Dear colleague,

The final grain density of your indium tin oxide film on polymer can be found by following a single point of the film. That point has two states, amorphous and crystalline, and its mean lifetime in the amorphous state, multiplied by the nucleation rate, is the grain density.

PREMISES

The anneal starts at t = 0 with a fully amorphous film and runs until crystallisation is complete. J is the number of nuclei formed per unit time and per unit amorphous film area, counted over the whole thickness, so nuclei at the polymer interface are included. J is constant and the nuclei appear independently at random places. Each starts with zero radius, spans the thickness at once and grows as a disc whose radius increases at the constant speed v. Growth stops where two grains meet, and the boundaries then stay in place. Each nucleus therefore leaves one grain. The film is so wide that its edges play no part.

ONE SITE, TWO STATES

Let candidate nuclei fall on the whole film at the rate J, whether the material there is amorphous or not. A candidate that lands on amorphous material starts a grain; one that lands on crystal does nothing.

The idle candidates may be given imaginary discs without changing the crystallised area. Suppose candidate j lands at time t_j inside a grain that started at time t_i. Its distance from that grain's nucleus is at most v(t_j − t_i). By the triangle inequality, every point within v(t − t_j) of candidate j is within v(t − t_i) of the older nucleus. It is therefore crystalline at time t: either the older grain has reached it, or another grain stood in the way and its own front, moving at the same speed, got there no later.

Choose a point P. It is still amorphous at time t if no candidate fell at an earlier time u within the distance v(t − u) of P. The expected number of such candidates is

J ∫₀ᵗ πv²(t − u)² du = πJv²t³/3.

The candidates are independent, so their number follows the Poisson distribution, and the probability of finding none is

S(t) = exp(−πJv²t³/3) = exp[−(t/θ)³], with θ = [3/(πJv²)]^(1/3).

Differentiation gives the rate equation of the two-state site:

dS/dt = −πJv²t² S, S(0) = 1.

The mean amorphous lifetime of the site is the integral of S over time. With x = t/θ,

τ = ∫₀^∞ S dt = θ ∫₀^∞ exp(−x³) dx = Γ(4/3) θ.

FROM THE SITE TO THE GRAIN COUNT

All points of the film are equivalent, so an area A contains the expected amorphous area A S(t). During dt it gains J A S(t) dt new grains on average. Integration over the anneal and division by A give

N = J ∫₀^∞ S dt = Jτ.

Integrating the nucleation rate J S(t) over the anneal gives N = Jτ, and the figure shows this build-up against t/θ, a scale on which the curves are the same for every constant J and v. The grain count first rises in proportion to time, then levels off as the amorphous fraction S vanishes. It ends at the same value as for a film that nucleates at the full rate J until τ and then stops.

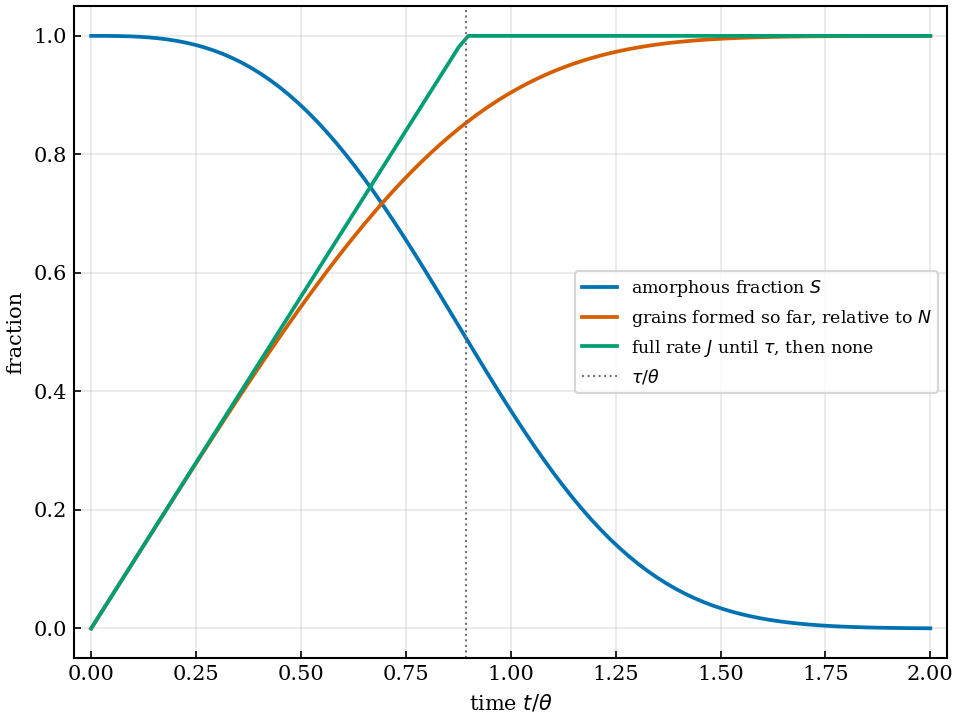

Inserting τ gives the general statement for the film:

N = Γ(4/3) (3/π)^(1/3) (J/v)^(2/3) = 0.879 (J/v)^(2/3).

The one-site model thus supplies both the exponent and the prefactor. An eightfold J at fixed v makes N four times as large and halves the grain diameter; an eightfold v at fixed J does the reverse.

NUMBERS

I take a model film with an assumed nucleation rate J = 10⁵ cm⁻² s⁻¹ and an assumed growth speed v = 0.1 nm/s. The results below belong to this model film.

Time scale: θ = 4570 s
Mean amorphous lifetime: τ = 4080 s
Density from numerical integration of S: N = 4.0816 × 10⁸ cm⁻²
Density from the general formula: N = 4.0816 × 10⁸ cm⁻²
Diameter of a circle with the mean grain area 1/N: 559 nm

For a film thickness of 25 nm, a nucleus that also grows at v through the depth reaches both faces within 250 s. This is less than a tenth of τ. The disc premise sets this time to zero.

HOW SMALL MAY THE SHEET BE?

The site calculation can also be compared with a small film. Take a square sheet of side L and join its opposite edges, so that a grain leaving on one side enters on the other. Until the time L/(2v), the disc around P does not meet itself, and S(t) is the same as in the wide film. At that moment

S_L = exp[−πJL³/(24v)].

Afterwards the area within reach of P is smaller than that of a full disc, so P survives longer than in the wide film and the density N_L is larger than N. But the reachable area stays at least πL²/4, so from then on the survival probability falls at least as fast as exp(−JπL²t′/4), where t′ is the time since L/(2v). Integrating this bound and multiplying by J gives

0 < N_L − N < 4S_L/(πL²).

For the model film:

L = 1000 nm: N L² = 4.08 grains; (N_L − N)/N is below 0.084
L = 2000 nm: N L² = 16.3 grains; (N_L − N)/N is below 2.2 × 10⁻⁶

These are statements about the mean over many anneals of such a sheet. The count in a single anneal is a random whole number.

WHAT YOU CAN EXTRACT

The same site gives the crystallised fraction, 1 − S(t). It reaches one half at

t½ = θ (ln 2)^(1/3).

A final grain count and a half-time therefore determine both rates, under the premises above:

J = N (ln 2)^(1/3) / [Γ(4/3) t½],
v = [3 ln 2 / (πJ t½³)]^(1/2).

As an invented reading, take N = 10⁹ cm⁻² and t½ = 1800 s. The formulas return J = 5.51 × 10⁵ cm⁻² s⁻¹ and v = 0.144 nm/s. The grain count alone would have given the ratio J/v; the half-time separates the two.